Stress build-up in a confined copper line: the Blech critical product

A straight copper line fills the space 0 ≤ x ≤ L in a porous low-k dielectric. Both ends are blocked, so no atom enters or leaves. A current density j > 0 flows along +x. Electrons therefore move along −x: they enter at x = L, the cathode end, and leave at x = 0, the anode end.

Conventions and premises:

• σ is the stress in the metal. It is equal in all directions and positive in tension.
• Ω is the volume per atom, e > 0 the elementary charge, and ρ the resistivity.
• The effective charge number Z* is negative. The net electrical force on an atom, electron wind included, is eZ*ρj = −e|Z*|ρj.
• The chemical potential of an atom is μ = μ₀ − Ωσ.
• T, j, ρ, Z* and the atomic diffusivity D are uniform and constant. Elastic strains are small, and each is kept to first order.

Cover each solution until you have made your own prediction.

PROBLEM 1. Two forces on one atom

Write the atomic flux J along +x and find the stress gradient at which it vanishes.

Pause and predict: must the tension grow towards the cathode end or towards the anode end?

Solution

A stress gradient exerts the force −∂μ/∂x = +Ω ∂σ/∂x, which pulls atoms towards higher tension. The electrical force pushes them along −x. With 1/Ω atoms per volume and the mobility D/(kT) from the Einstein relation,

J = [D/(ΩkT)] (Ω ∂σ/∂x − e|Z*|ρj).

The flux vanishes when

∂σ/∂x = g, with g = e|Z*|ρj/Ω.

Since g > 0, tension grows along +x, towards the cathode end. This fits the direction of transport: atoms leave the cathode end, where the stress rises, and collect at the anode end, where it falls.

PROBLEM 2. The steady state of a blocked line

Find the stress difference between the ends in the steady state.

Pause and predict: does a larger current leave a larger steady flux in a blocked line that stays intact?

Solution

In a steady state the number of atoms in each section is constant, so J has the same value at every x. At the blocked ends J = 0. Hence J = 0 along the whole line, whatever the current.

The current changes the stress instead. Integrating the gradient of Problem 1 from 0 to L gives

Δσ = σ(L) − σ(0) = gL = e|Z*|ρjL/Ω.

Current density and length enter as the product jL. Doubling the length has the same effect on Δσ as doubling the current density.

The question is now sharper: can the line carry this Δσ and remain blocked? To answer it we need the stress at each end, and for that we need to know how the stress responds to added atoms.

PROBLEM 3. How the dielectric pushes back

Add a small fraction η of extra atoms to a section of the line and find the stress change. Take a line of circular cross-section with radius a, bonded directly to a wide, isotropic, linearly elastic dielectric of shear modulus G. The length of the section is fixed, and stress varies little along x over a distance a. Added atoms settle so that the metal stress stays equal in all directions.

Pause and predict: metal and dielectric both yield under the added volume. Do their stiffnesses add, or do their compliances add?

Solution

Start with the dielectric. A pressure p on the wall of a circular hole produces the radial displacement u = b/r. Its radial stress is −2Gb/r². Setting this equal to −p at r = a gives b = pa²/(2G), so u(a) = pa/(2G). The relative growth of the hole's area is 2u(a)/a = p/G.

Now the metal. Equal strains ε along the three cubic axes give the stress (C11 + 2C12)ε and the relative volume change 3ε. The bulk modulus is therefore

K = (C11 + 2C12)/3.

Let s = σ − σ₀ be the change from a uniform initial stress σ₀. The volume of the metal must match that of the hole:

η + s/K = −s/G.

The left side is the added volume plus the elastic change of the metal. The right side is the widening of the hole under the pressure −s. Thus

s = −Bη, with 1/B = 1/K + 1/G.

The compliances add.

Next step, and a second prediction: the line starts at σ₀ everywhere. Where does the stress end up at the midpoint?

No atoms are lost, so η integrates to zero over the line, and so does s. The steady profile with slope g that meets this condition is

σ(x) = σ₀ + g(x − L/2).

The midpoint is at σ₀. The ends reach

σ(L) = σ₀ + Δσ/2 and σ(0) = σ₀ − Δσ/2.

The modulus B has dropped out of the steady profile.

PROBLEM 4. Does the stress overshoot on the way?

The current is switched on at t = 0 with σ = σ₀ everywhere. Find the stress at the ends as a function of time.

Pause and predict: could an end pass its steady value for a while and fail there, although the steady state itself is harmless?

Solution

Conservation of atoms gives ∂η/∂t = −Ω ∂J/∂x. With s = −Bη and the flux of Problem 1,

∂s/∂t = BΩ ∂J/∂x = κ ∂²s/∂x², with κ = BDΩ/(kT).

The blocked ends require ∂s/∂x = g at x = 0 and x = L.

First look at the slope ∂s/∂x. It obeys the same diffusion equation, starts at 0 and is held at g at both ends. By the maximum principle it stays between 0 and g. Stress therefore never decreases with x, and its extreme values lie at the ends.

Now find the end values. The difference between s and its steady form g(x − L/2) starts as g(L/2 − x) and has zero slope at the ends. Its cosine series is

L/2 − x = (4L/π²) Σ cos(mπx/L)/m², m = 1, 3, 5, …

Each term decays at the rate m²π²κ/L². At the cathode end cos(mπ) = −1, so

s(L,t) = (gL/2) [1 − (8/π²) Σ exp(−m²t/τ)/m²], with τ = L²/(π²κ).

At the anode end s(0,t) = −s(L,t). The sum of 1/m² over odd m is π²/8, so the bracket starts at 0. Every exponential falls with time, so the bracket rises steadily towards 1. There is no overshoot: at all times the stress lies within the range spanned by the steady end values.

PROBLEM 5. The critical product

The line stays intact and blocked while −p_c ≤ σ ≤ σ_v everywhere. Here σ_v is the tension beyond which a void opens, and p_c is the pressure beyond which the dielectric cracks. The initial stress lies between these limits. Find the largest stress difference Δσ_max that the blocked line sustains, and the resulting bound on jL.

Pause and predict: is Δσ_max simply σ_v + p_c?

Solution

The two ends move away from σ₀ by equal amounts. The cathode end has the margin σ_v − σ₀, the anode end the margin p_c + σ₀. The smaller margin is used up first, so

Δσ_max = 2 min(σ_v − σ₀, p_c + σ₀).

Twice the smaller of two numbers is at most their sum. Hence Δσ_max ≤ σ_v + p_c, with equality when the margins are equal, at σ₀ = (σ_v − p_c)/2.

By Problem 2 the steady state needs Δσ = e|Z*|ρjL/Ω. Requiring Δσ ≤ Δσ_max gives the Blech condition:

jL ≤ (jL)_c = Ω Δσ_max/(e|Z*|ρ).

If it holds, Problem 4 shows that no limit is passed at any time, and the line settles into the state with J = 0. If it is violated, the end with the smaller margin approaches a stress beyond its limit and crosses that limit after a finite time. The line then ceases to be intact and blocked before it reaches the zero-flux state.

PROBLEM 6. Two copper lines in a porous low-k dielectric

Two lines, of lengths 20 µm and 60 µm, carry j = 10⁶ A/cm² at 573 K. Decide which one settles into the state without flux.

The model uses these assumed parameters:

• atomic volume Ω = 0.0118 nm³
• effective charge number |Z*| = 2
• resistivity ρ = 30 V nm/A
• diffusivity D = 10⁻¹² cm²/s
• shear modulus of the porous dielectric G = 2 GPa
• void limit σ_v = 0.25 GPa
• cracking limit p_c = 0.12 GPa
• initial tension σ₀ = 0.05 GPa

For the metal, the compiled room-temperature values listed by D. N. Blaschke are C11 = 168.3 GPa and C12 = 121.2 GPa. The model carries them unchanged to the line temperature.

Pause and predict: which end sets the limit?

Solution, step 1: the sustained stress difference

The cathode margin is 0.200 GPa and the anode margin is 0.170 GPa. The anode end sets the limit: in this model the dielectric cracks before a void opens. Thus

Δσ_max = 0.340 GPa.

Step 2: the critical product

(jL)_c = Ω Δσ_max/(e|Z*|ρ) = 4170 A/cm.

At the given current density this corresponds to a critical length of 41.7 µm.

Step 3: the verdict

Short line: jL = 2000 A/cm, below the critical product. Its steady stress difference is 0.163 GPa, with 0.131 GPa at the cathode end and −0.0315 GPa at the anode end. Both values lie within the limits, and the flux dies out.

Long line: jL = 6000 A/cm, above the critical product. The zero-flux state would need a stress difference of 0.489 GPa and an anode stress of −0.194 GPa. The dielectric cracks before that state is reached.

Step 4: the time scale

Pause and predict: would a stiffer dielectric with the same limits and the same initial stress raise the critical product?

It would not, because B does not appear in (jL)_c. It does appear in κ, so it sets the pace. The compiled elastic constants give K = 137 GPa, and with the assumed dielectric B = 1.97 GPa.

For the short line, τ = 38.3 hours. After 3τ its ends have completed 96.0 % of their stress change.

For the long line, τ = 345 hours. Setting the end-stress formula of Problem 4 equal to the anode margin gives the moment of cracking: t = 338 hours after switch-on.

The stress at the anode end, σ(0,t), is plotted against time for both lines, with j = 10⁶ A/cm², T = 573 K, G = 2 GPa and σ₀ = 0.05 GPa held fixed. The short line levels off above the cracking limit −p_c, while the long line crosses it. Beyond the crossing, the curve of the long line only shows where the stress would go if the line stayed intact and blocked.

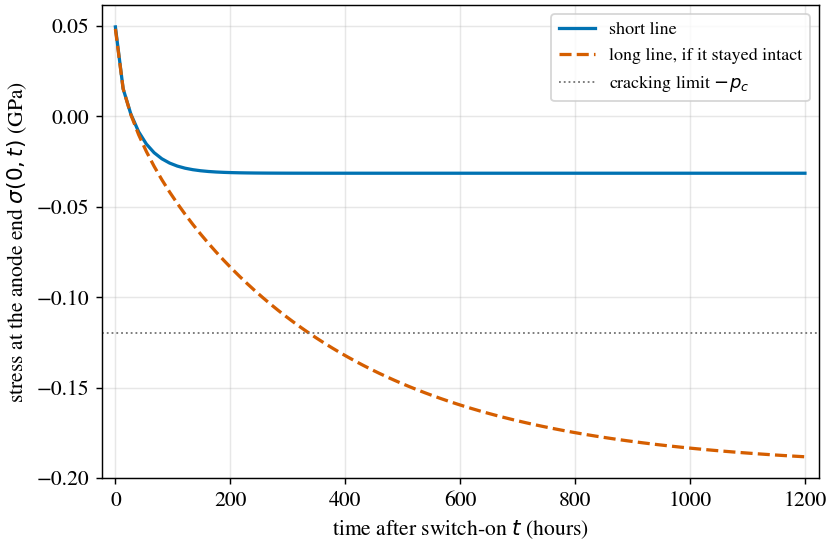

Replace the porous dielectric by one with an assumed shear modulus of 30 GPa and keep everything else. Then B = 24.6 GPa, and every stress change runs faster by the factor 12.5. The verdicts stay the same, but the long line reaches its limit sooner.

Step 5: one last prediction

Should the initial tension be raised or lowered to increase the critical product?

The anode margin p_c + σ₀ is the smaller one, so a higher initial tension helps until the margins are equal. That happens at σ₀ = 0.0650 GPa, where Δσ_max = σ_v + p_c = 0.370 GPa and the critical product is 4540 A/cm. The long line still exceeds it. With these limits, no choice of initial stress brings the long line into the zero-flux state at this current density.